Dear Clara,

In the model below, carriers born at the back surface of your time-of-flight pixel must diffuse across the whole field-free layer, and the corner frequency this sets scales as D/d². Below I derive that law, its limits and its crossovers, and then put in numbers.

PREMISES AND CONVENTIONS

The field-free layer runs from the back surface, x = 0, to the edge of the depletion region, x = d. Light enters at x = 0. Minority carriers move in one dimension with a uniform diffusion coefficient D, at low injection. They recombine in the bulk with lifetime τ and at the back surface with velocity S. Every carrier that reaches x = d is collected, and I equate the signal current with the flux there, so drift through the depletion region and the circuit add no delay. Time dependence is exp(iωt), with ω the angular frequency, f = ω/2π, and square roots have a positive real part.

Photons of 450 nm carry 2.76 eV. This exceeds the silicon gap of 1.12 eV (compiled value at 300 K, Wing 2021), so pair generation is energetically allowed. The transport and absorption parameters below are assumed, so the timing numbers belong to a model layer and not to silicon as such.

DIMENSIONAL ANALYSIS

Let α be the absorption coefficient. The normalised response can depend on ω, d, D, α, S and τ. These six quantities contain two dimensions, length and time, which leaves four groups:

u = ωd²/D (frequency)
a = αd (absorption)
σ = Sd/D (surface loss)
λ = d²/(Dτ) (bulk loss)

With a, σ and λ fixed, any corner frequency must therefore be a number times D/d². The equation of motion supplies the number.

THE RESPONSE

Let h(x) be the Fourier transform of the arrival current for one carrier released at depth x at time zero. It obeys the backward diffusion equation

D h″ = (iω + 1/τ) h, with D h′(0) = S h(0) and h(d) = 1.

With ξ = x/d and z = √(λ + iu), the solution is

h = [cosh(zξ) + σ sinh(zξ)/z] / [cosh z + σ sinh z/z].

For release at a reflecting back surface without bulk loss (ξ = σ = λ = 0) this becomes

H = sech √(iu) = sech(d√(iω/D)).

Its squared modulus follows from |cosh(y + iy)|² = (cosh 2y + cos 2y)/2 with y = √(u/2):

|H|² = 2 / [cosh √(2u) + cos √(2u)].

The amplitude has fallen by a factor √2 when the bracket equals 4. The first root is u = 2.432, so

ω_c = 2.43 D/d².

FREQUENCY: SMALL AND LARGE u

For small u, use ln cosh z = z²/2 − z⁴/12 + z⁶/45 − … with z² = iu. The real and imaginary parts give

ln|H| = −u²/12 + …
phase lag φ = u/2 − u³/45 + …

The linear term of the lag is ω times the mean arrival time, so t̄ = d²/(2D). The quadratic term of ln|H| is −ω²s²/2, with s the rms spread of arrival times, so s = d²/(√6 D). The phase delay φ/ω equals t̄(1 − 2u²/45) to this order.

The same regime explains the corner. The bracket in |H|² expands as 2(1 + u²/6 + …), and all further terms are positive. Keeping the first two gives u = √6 = 2.449, which is therefore an upper bound on the true root. A single-pole filter with the same mean delay would have its corner at ω = 1/t̄, or u = 2. The diffusion corner lies higher by a factor 1.22.

For large u, write sech z = 2e⁻ᶻ(1 − e⁻²ᶻ + …). With y = √(u/2),

|H| = 2e⁻ʸ [1 − e⁻²ʸ cos 2y + …]
φ = y − e⁻²ʸ sin 2y + …

The amplitude now falls exponentially in √ω. The leading phase laws u/2 and √(u/2) cross at u = 2. The leading amplitude laws, 1 and 2e⁻ʸ, cross at u = 2(ln 2)² = 0.961.

The amplitude stays near 1 at small u, then bends down and joins the exponential law 2e⁻ʸ. The figure shows |H| against u for release at the back surface without losses (ξ = σ = λ = 0), together with the two leading laws. The corner at u = 2.43 lies above their crossing, where the full response is already close to the large-u law.

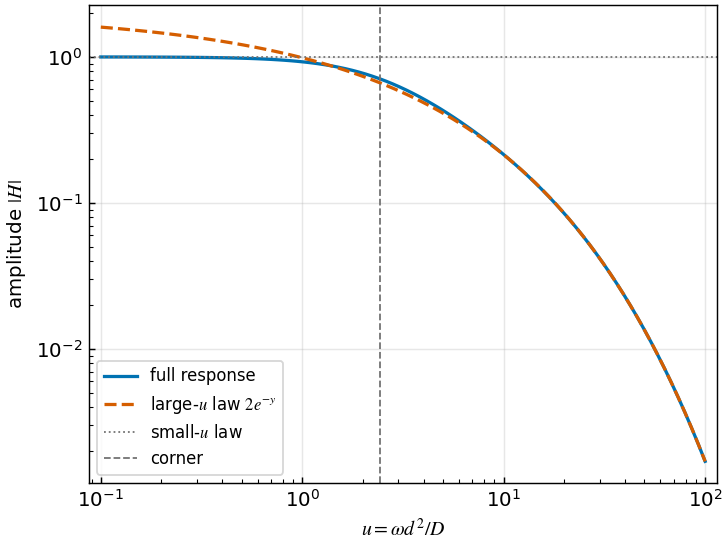

ABSORPTION: SMALL AND LARGE a

Set σ = λ = 0. A carrier born at depth x responds as cosh(zξ)/cosh z, and its mean arrival time is (d² − x²)/(2D). Averaging over the profile e^(−αx), normalised to the carriers generated inside the layer, gives

t̄ = (d²/2D)(1 − m), with m = 2/a² − (1 + 2/a)/(eᵃ − 1).

Strong absorption, a ≫ 1: t̄ → (d²/2D)(1 − 2/a²).
Weak absorption, a ≪ 1: t̄ → (d²/3D)(1 + a/8).

The strong-absorption form meets the uniform-generation value d²/(3D) at a = √6, where the absorption length 1/α is d/√6.

The average of the full response is

Hₐ = a [a sech z − e⁻ᵃ(a + z tanh z)] / [(a² − z²)(1 − e⁻ᵃ)].

For a ≫ 1, dropping terms in e⁻ᵃ leaves Hₐ = H/(1 − iu/a²). The phase is corrected at order 1/a², but |Hₐ|² = |H|²/(1 + u²/a⁴), so the amplitude is corrected at order 1/a⁴. The corner is thus stiffer than the delay. For uniform generation, a → 0, the response is tanh z/z and its corner is u = 2.61. The mean delay has dropped by a third, while the corner has risen by 7.2 percent.

Finite absorption does change the far tail. Carriers born next to x = d arrive early, and at fixed a the amplitude ends as a/[(eᵃ − 1)√u] instead of exponentially. For a ≫ 1 the handover lies near u = 2a². There the back-surface term and the early-arrival term have magnitudes in the ratio 2/√5, up to exponentially small corrections.

SURFACE LOSS: SMALL AND LARGE σ

Return to release at x = 0, with λ = 0. At zero frequency the collected fraction is 1/(1 + σ). Expanding the denominator of h to order z² gives the mean delay of the carriers that are collected:

t̄ = (d²/6D)(3 + σ)/(1 + σ).

Small σ: t̄ → (d²/2D)(1 − 2σ/3).
Large σ: t̄ → (d²/6D)(1 + 2/σ).

At σ = 1, that is S = D/d, half the carriers are lost and the delay is midway between its two limits. For σ → ∞ the response normalised to its zero-frequency value becomes z/sinh z, with a corner at u = 9.18. A lossy surface buys up to 3.77 times the bandwidth, and the price is a signal that falls as 1/σ.

BULK LOSS: SMALL AND LARGE λ

With σ = 0, the collected fraction is sech √λ, and

t̄ = (d²/2D) tanh(√λ)/√λ.

Small λ: the fraction tends to 1 − λ/2 and t̄ to (d²/2D)(1 − λ/3).
Large λ: the fraction tends to 2e^(−√λ) and t̄ to (d/2)√(τ/D), with relative corrections of order e^(−2√λ).

The leading delay laws cross at λ = 1, where d equals the diffusion length √(Dτ). For λ ≫ 1 the normalised response is exp[√λ − √(λ + iu)]. Its amplitude exponent is −u²/(8λ^(3/2)) for u ≪ λ. Setting this to −(ln 2)/2 puts the corner at u = 2√(ln 2) λ^(3/4), which satisfies u ≪ λ as λ → ∞.

NUMBERS FOR THE MODEL PIXEL

The layer is 2 µm thick. I assume D = 25 cm²/s, an absorption length 1/α = 0.4 µm at this wavelength, S = 1000 cm/s and τ = 10 µs. For back-surface release without losses:

Mean arrival time: 0.800 ns
Rms spread: 0.653 ns
Corner frequency: 242 MHz

At three sinusoidal modulation frequencies the sech response gives:

f (MHz) | u | amplitude | phase lag (rad) | phase delay (ns)
20 | 0.201 | 0.997 | 0.100 | 0.799
100 | 1.01 | 0.925 | 0.482 | 0.767
1000 | 10.1 | 0.213 | 2.25 | 0.359

A phase delay t adds ct/2 to the inferred distance. Because the delay depends on frequency, one fixed offset cannot serve both of the lower settings: the 100 MHz reading comes out 4.69 mm shorter than the 20 MHz reading.

The other groups take these values:

a = 5. The mean delay is shorter than the back-surface value by 7.05 percent, while the corner, at u = 2.424, moves by less than 1 percent. The handover to the slow tail lies near 4.97 GHz.

σ = 0.00800. The surface takes 0.794 percent of carriers released at x = 0. The crossover σ = 1 would need S = 1.25 × 10⁵ cm/s.

λ = 1.60 × 10⁻⁴. Bulk recombination alone takes 0.0080 percent of them. The crossover λ = 1 would need τ = 1.60 ns.

WHAT THICKNESS DOES

Since every group contains d, thickness moves the pixel through all the regimes. With the other assumed parameters held fixed, the crossovers lie at:

Absorption, a = √6: d = 0.980 µm
Phase at 100 MHz, u = 2: d = 2.82 µm
Bulk loss, λ = 1: d = 158 µm
Surface loss, σ = 1: d = 250 µm

For back-surface release without losses, halving d quadruples the corner frequency and quarters the mean delay, whereas doubling D gains a factor 2 in each. A corner at 1000 MHz requires d = √(2.43 D/ω_c) = 0.984 µm in this model.

Yours,
Henrik